\section*{Inverted singlet--triplet gap from dynamic spin polarisation}

Two electrons in orbitals $x$ and $y$ outside a closed core form a singlet and a triplet. Their direct exchange favours the triplet. Their exchange with the core electrons can favour the singlet by a larger amount and invert the order of the two states.

\subsection*{Premises}

\begin{enumerate}
\item The nuclei are fixed and the Hamiltonian $H$ is spin-free. Both states are built from one set of real orthonormal orbitals $\phi_p$. Spins are in units of $\hbar$, the one-electron integrals are $h_{pq}$, and the two-electron integrals are
\begin{equation}
(pq|rs)=\iint \phi_p(\mathbf r_1)\phi_q(\mathbf r_1)\,\frac{e^2}{4\pi\varepsilon_0 r_{12}}\,\phi_r(\mathbf r_2)\phi_s(\mathbf r_2)\,d^3r_1\,d^3r_2 .
\end{equation}
\item In the two reference states the core orbitals $j$ are doubly occupied, $x$ and $y$ are singly occupied, and all other orbitals are empty. $H$ does not couple these states to other states of the same zeroth-order energy.
\item The energies are taken to second order in Rayleigh--Schr\"odinger perturbation theory, with $H_0=\sum_p\epsilon_p n_p$, where $n_p$ is the occupation number of orbital $p$.
\item The second-order sum is restricted to the configuration in which one electron has moved from a core orbital $i$ to an empty orbital $a$. All its spin states have the same denominator $D=\epsilon_a-\epsilon_i>0$, and their couplings to the reference states are taken to be small compared with $D$.
\end{enumerate}

\subsection*{Statement}

Define the exchange integrals
\begin{equation}
K_{xy}=(xy|yx),\qquad K_x=(ix|xa),\qquad K_y=(iy|ya),
\end{equation}
and the spin-averaged Fock element
\begin{equation}\label{eq:f}
f=h_{ia}+\sum_j\bigl[2(ia|jj)-(ij|ja)\bigr]+\sum_{p=x,y}\bigl[(ia|pp)-\tfrac12K_p\bigr].
\end{equation}
The second-order energies of the singlet and the triplet are
\begin{equation}\label{eq:ES}
E_{\mathrm S}^{(2)}=-\frac{2f^2}{D}-\frac32\,\frac{(K_x-K_y)^2}{D},
\end{equation}
\begin{equation}\label{eq:ET}
E_{\mathrm T}^{(2)}=-\frac{2f^2}{D}-\frac12\,\frac{(K_x-K_y)^2}{D}-\frac{(K_x+K_y)^2}{D}.
\end{equation}
The term in $f$ is common to both states; the remaining terms are the spin-polarisation energies. Through second order the gap is
\begin{equation}\label{eq:gap}
\Delta E=E_{\mathrm S}-E_{\mathrm T}=2K_{xy}+\frac{4K_xK_y}{D}.
\end{equation}
If $K_x=-K_y$, spin polarisation lowers the singlet by $6K_x^2/D$ and the triplet by $2K_x^2/D$, in the ratio 3 to 1, and
\begin{equation}\label{eq:inv}
\Delta E=2K_{xy}-\frac{4K_x^2}{D}.
\end{equation}
The singlet then lies below the triplet when $2K_x^2>DK_{xy}$.

\subsection*{Proof}

\paragraph{Step 1: exchange as a spin coupling.}
With spin labels $\alpha,\beta$, each running over up and down, and the Pauli matrices $\boldsymbol\sigma$, define
\begin{equation}
N_{pq}=\sum_\alpha c^\dagger_{p\alpha}c_{q\alpha},\qquad
\mathbf T_{pq}=\frac12\sum_{\alpha\beta}c^\dagger_{p\alpha}\,\boldsymbol\sigma_{\alpha\beta}\,c_{q\beta}.
\end{equation}
Then $n_p=N_{pp}$, and $\mathbf s_p=\mathbf T_{pp}$ is the spin in orbital $p$, which gives zero on an empty or doubly occupied orbital. The Hamiltonian is
\begin{equation}\label{eq:H}
H=\sum_{pq}h_{pq}N_{pq}+\frac12\sum_{pqrs}(pq|rs)\sum_{\alpha\beta}c^\dagger_{p\alpha}c^\dagger_{r\beta}c_{s\beta}c_{q\alpha}.
\end{equation}
The completeness relation of the Pauli matrices, $\boldsymbol\sigma_{\alpha\beta}\cdot\boldsymbol\sigma_{\gamma\delta}=2\delta_{\alpha\delta}\delta_{\beta\gamma}-\delta_{\alpha\beta}\delta_{\gamma\delta}$, inserted in $\mathbf T_{pq}\cdot\mathbf T_{rs}$, gives
\begin{equation}\label{eq:id}
\sum_{\alpha\beta}c^\dagger_{p\alpha}c_{q\beta}\,c^\dagger_{r\beta}c_{s\alpha}=\tfrac12N_{pq}N_{rs}+2\,\mathbf T_{pq}\cdot\mathbf T_{rs}.
\end{equation}

\paragraph{Step 2: first order.}
The energy through first order is the expectation value of $H$, to which the terms that preserve every occupation number contribute. Among these, the one-electron and Coulomb terms depend on the occupations and not on the spins. The exchange term of two different orbitals $p,q$ occurs twice in \eqref{eq:H}, which cancels the factor $\frac12$. One anticommutation and \eqref{eq:id} turn it into
\begin{equation}
(pq|qp)\sum_{\alpha\beta}c^\dagger_{p\alpha}c^\dagger_{q\beta}c_{p\beta}c_{q\alpha}
=-(pq|qp)\bigl(\tfrac12n_pn_q+2\,\mathbf s_p\cdot\mathbf s_q\bigr).
\end{equation}
The spin product vanishes unless both orbitals are singly occupied, which leaves the pair $x,y$. Since $\mathbf s_x\cdot\mathbf s_y$ is $-\frac34$ in the singlet and $\frac14$ in the triplet,
\begin{equation}\label{eq:first}
E_{\mathrm S}^{(0)}+E_{\mathrm S}^{(1)}=E_c+K_{xy},\qquad
E_{\mathrm T}^{(0)}+E_{\mathrm T}^{(1)}=E_c-K_{xy},
\end{equation}
with a common constant $E_c$. By its definition, $K_{xy}$ is the integral of the Coulomb kernel with the same real function $\phi_x\phi_y$ at $\mathbf r_1$ and at $\mathbf r_2$. It is non-negative because this kernel has a positive Fourier transform, so the first-order gap is non-negative too.

\paragraph{Step 3: the coupling to the core excitation.}
Let $W$ be the part of $H$ that takes a reference state into the configuration $i\to a$; $H_0$ has no such part. The one-electron contribution is $h_{ia}N_{ai}$. A two-electron contribution removes electrons from $i$ and from some orbital $p$, and creates electrons in $a$ and $p$. For $p\ne i,a$ there is a Coulomb and an exchange term, each occurring twice in \eqref{eq:H}. By \eqref{eq:id} their sum is
\begin{equation}
\begin{split}
&(ia|pp)\,N_{ai}n_p-(ip|pa)\sum_{\alpha\beta}c^\dagger_{a\alpha}c_{i\beta}\,c^\dagger_{p\beta}c_{p\alpha}\\
&\qquad=\bigl[(ia|pp)-\tfrac12(ip|pa)\bigr]N_{ai}n_p-2(ip|pa)\,\mathbf T_{ai}\cdot\mathbf s_p .
\end{split}
\end{equation}
A core orbital has $n_p=2$ and no spin, and supplies its term of the sum over $j$ in \eqref{eq:f}. For $p=i$ the contribution is $(ia|ii)N_{ai}(n_i-1)$, which with $n_i=2$ supplies the term $j=i$. Empty orbitals, including $a$, give zero. The orbitals $x$ and $y$ have $n_p=1$ and keep their spin terms. On the reference states, therefore,
\begin{equation}\label{eq:W}
W=fN_{ai}-2\,\mathbf T_{ai}\cdot\mathbf M,\qquad \mathbf M=K_x\mathbf s_x+K_y\mathbf s_y .
\end{equation}
The first term excites the core to a singlet. The second excites it to a triplet and acts on the open-shell spins at the same time.

\paragraph{Step 4: the second-order sum.}
Let $\Psi$ be either reference state and let $\Phi_m$ be an orthonormal basis of the excited configuration. The denominators are equal and $W\Psi$ lies in the span of the $\Phi_m$, so
\begin{equation}\label{eq:closure}
E^{(2)}=-\sum_m\frac{|\langle\Phi_m|W|\Psi\rangle|^2}{D}=-\frac{\langle\Psi|W^\dagger W|\Psi\rangle}{D}.
\end{equation}
The operators $N_{ai}$ and $\mathbf T_{ai}$ commute with $\mathbf M$, because they are bilinear in fermion operators of other orbitals. Each expectation value thus factorises into a core part and an open-shell part. With $i$ full and $a$ empty, $\langle c^\dagger_{i\beta}c_{a\alpha}c^\dagger_{a\gamma}c_{i\delta}\rangle=\delta_{\alpha\gamma}\delta_{\beta\delta}$, and the core parts become traces over spin. For Cartesian components $u,v$,
\begin{equation}\label{eq:core}
\begin{gathered}
\langle N_{ia}N_{ai}\rangle=2,\qquad
\langle N_{ia}T^u_{ai}\rangle=\tfrac12\operatorname{tr}\sigma^u=0,\\
\langle T^u_{ia}T^v_{ai}\rangle=\tfrac14\operatorname{tr}(\sigma^u\sigma^v)=\tfrac12\delta_{uv}.
\end{gathered}
\end{equation}
The cross terms in $W^\dagger W$ vanish, and \eqref{eq:closure} becomes
\begin{equation}\label{eq:second}
E^{(2)}=-\frac{2f^2+2\langle\mathbf M^2\rangle}{D}.
\end{equation}

\paragraph{Step 5: the open-shell spins.}
Put $\mathbf S=\mathbf s_x+\mathbf s_y$ and $\mathbf A=\mathbf s_x-\mathbf s_y$, so that
\begin{equation}\label{eq:M}
\mathbf M=\tfrac12(K_x+K_y)\,\mathbf S+\tfrac12(K_x-K_y)\,\mathbf A .
\end{equation}
The two spins commute and $\mathbf s_x^2=\mathbf s_y^2=\frac34$. Hence $\mathbf S\cdot\mathbf A=\mathbf A\cdot\mathbf S=0$ and $\mathbf S^2+\mathbf A^2=3$, which give
\begin{equation}
2\mathbf M^2=\tfrac12(K_x+K_y)^2\,\mathbf S^2+\tfrac12(K_x-K_y)^2\,(3-\mathbf S^2).
\end{equation}
Inserting $\mathbf S^2=0$ in \eqref{eq:second} proves \eqref{eq:ES}, and inserting $\mathbf S^2=2$ proves \eqref{eq:ET}. Their difference is
\begin{equation}
E_{\mathrm S}^{(2)}-E_{\mathrm T}^{(2)}=\frac{(K_x+K_y)^2-(K_x-K_y)^2}{D}=\frac{4K_xK_y}{D}.
\end{equation}
Adding the first-order gap $2K_{xy}$ from \eqref{eq:first} proves \eqref{eq:gap}. Since $K_{xy}\ge0$, inversion requires $K_x$ and $K_y$ to have opposite signs. This condition is independent of the orbital phases: reversing $\phi_i$ or $\phi_a$ reverses both integrals, and reversing $\phi_x$ or $\phi_y$ changes neither.

\paragraph{Step 6: the symmetric case.}
Suppose that a symmetry operation of the molecule carries $\phi_x$ into $\pm\phi_y$, leaves one of $\phi_i,\phi_a$ unchanged and reverses the other. The integrals are invariant under the operation, so $(ix|xa)=-(iy|ya)$, that is, $K_x=-K_y$. Then $\mathbf M=K_x\mathbf A$, and the spin-polarisation energy is $-2K_x^2\langle\mathbf A^2\rangle/D$. The value of $\mathbf A^2$ is 3 in the singlet and 1 in the triplet. This proves the ratio 3 to 1 and \eqref{eq:inv}.

\subsection*{Static and dynamic polarisation}

The spin-density operator $\sum_{pq}\phi_p\phi_q\mathbf T_{pq}$ contains the term $\phi_i\phi_a\mathbf P$, where $\mathbf P=\mathbf T_{ai}+\mathbf T_{ia}$ measures the polarisation of the core. The first-order correction to the state is $-W\Psi/D$. With \eqref{eq:W} and \eqref{eq:core} it gives, to first order,
\begin{equation}
\langle\mathbf P\rangle=\frac{2}{D}\langle\Psi|\mathbf M|\Psi\rangle,\qquad
\langle\mathbf P\cdot\mathbf s_p\rangle=\frac{2}{D}\langle\Psi|\mathbf s_p\cdot\mathbf M|\Psi\rangle\quad(p=x,y).
\end{equation}
The operator $\mathbf A$ is odd under interchange of the two spins, so its expectation value vanishes in both reference states. By \eqref{eq:M} the mean, or static, polarisation is $\langle\mathbf P\rangle=(K_x+K_y)\langle\mathbf S\rangle/D$, which is zero in the singlet. The singlet nevertheless has the correlation
\begin{equation}\label{eq:corr}
\langle\mathbf P\cdot\mathbf s_x\rangle=-\langle\mathbf P\cdot\mathbf s_y\rangle=\frac{3(K_x-K_y)}{2D}.
\end{equation}
This polarisation, zero on average but correlated with each open-shell spin, is the dynamic spin polarisation.

\subsection*{Illustration: square cyclobutadiene}

Model the $\pi$ system by four electrons in four orthonormal orbitals $\chi_1,\dots,\chi_4$, numbered around the square. The model has three assumed parameters: a hopping element $-t$ between neighbours, with $t=2.5$~eV; an on-site repulsion $(\mu\mu|\mu\mu)=U=4$~eV; and an exchange integral $(\mu\nu|\nu\mu)=\kappa=0.05$~eV between neighbours $\mu,\nu$. All integrals not related to these by index symmetry are set to zero, and $H_0$ is the hopping term. Its orbitals are
\begin{equation}
\begin{aligned}
\phi_i&=\tfrac12(\chi_1+\chi_2+\chi_3+\chi_4), & \phi_x&=\tfrac1{\sqrt2}(\chi_1-\chi_3),\\
\phi_a&=\tfrac12(\chi_1-\chi_2+\chi_3-\chi_4), & \phi_y&=\tfrac1{\sqrt2}(\chi_2-\chi_4),
\end{aligned}
\end{equation}
with $\epsilon_i=-2t$, $\epsilon_x=\epsilon_y=0$ and $\epsilon_a=2t$, so that $D=4t$. The orbitals $x$ and $y$ are disjoint: no atom carries both.

The quarter turn $\chi_\mu\to\chi_{\mu+1}$ sends $\phi_x\to\phi_y$, $\phi_y\to-\phi_x$, $\phi_i\to\phi_i$ and $\phi_a\to-\phi_a$. Step 6 therefore applies. The same operation turns \eqref{eq:f} into its negative, so $f=0$.

The reflections in the two vertical planes through the diagonals multiply a determinant by $(-1)^{n_x}$ and $(-1)^{n_y}$. Both parities are conserved, so $H$ keeps $n_x=n_y=1$, and premise 2 holds. Besides $i\to a$, the reference states can then reach one other configuration, with both core electrons in $a$. Its coupling, $(ia|ia)\,c^\dagger_{a\uparrow}c^\dagger_{a\downarrow}c_{i\downarrow}c_{i\uparrow}$, does not act on the open-shell spins and lowers both states by $(ia|ia)^2/(2D)$. Equation \eqref{eq:inv} is thus the complete gap of this model through second order.

With $p_\mu$ the coefficient of $\chi_\mu$ in $\phi_p$, and site labels taken modulo 4, the integrals are
\begin{equation}
(pq|rs)=U\sum_\mu p_\mu q_\mu r_\mu s_\mu
+\kappa\sum_\mu(p_\mu q_{\mu+1}+p_{\mu+1}q_\mu)(r_\mu s_{\mu+1}+r_{\mu+1}s_\mu).
\end{equation}
In $K_{xy}$ the on-site sum vanishes because the orbitals are disjoint, and each of the four bonds gives $\kappa/4$. In $K_x$, atoms 1 and 3 each give $U/8$ and each bond gives $-\kappa/8$. Hence
\begin{equation}
K_{xy}=\kappa,\qquad K_x=-K_y=\frac{U-2\kappa}{4},\qquad
\Delta E=2\kappa-\frac{(U-2\kappa)^2}{16t}.
\end{equation}
The product $i_\mu a_\mu$ is positive on atoms 1 and 3 and negative on atoms 2 and 4. For $U>2\kappa$, \eqref{eq:corr} then shows that the core spin on each atom is correlated parallel to the open-shell electron that occupies that atom. In this range the second-order gap is negative for $\kappa$ below the smaller root of $\Delta E=0$,
\begin{equation}
\kappa_c=\tfrac12U+4t-2\sqrt{t(U+4t)} .
\end{equation}

The assumed parameters give $K_x=0.975$~eV, $D=10$~eV and $\kappa_c=0.168$~eV. The spin-polarised admixture to the singlet has the squared norm $6K_x^2/D^2=0.0570$. Direct exchange places the singlet $0.100$~eV above the triplet. Spin polarisation lowers the singlet by $0.570$~eV and the triplet by $0.190$~eV. Through second order the model therefore has the inverted gap
\begin{equation}
E_{\mathrm S}-E_{\mathrm T}=-0.280\ \mathrm{eV}.
\end{equation}

The gap $E_{\mathrm S}-E_{\mathrm T}$ and its two contributions in \eqref{eq:inv} are plotted against $\kappa$ at fixed $t=2.5$~eV and $U=4$~eV. Direct exchange grows as $2\kappa$, while the spin-polarisation term is negative and weakens only slowly. The two cancel at $\kappa_c=0.168$~eV: the singlet lies lower to the left of this point and the triplet to the right.

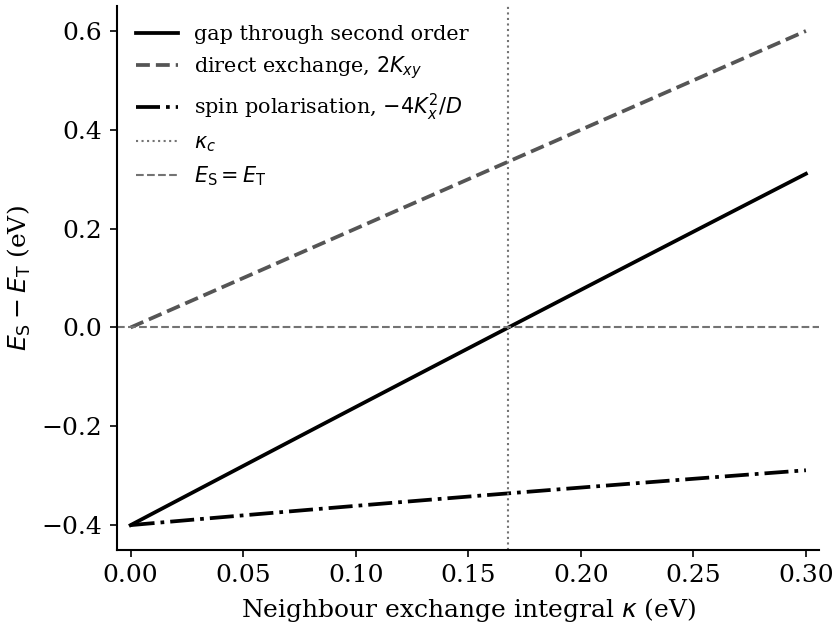

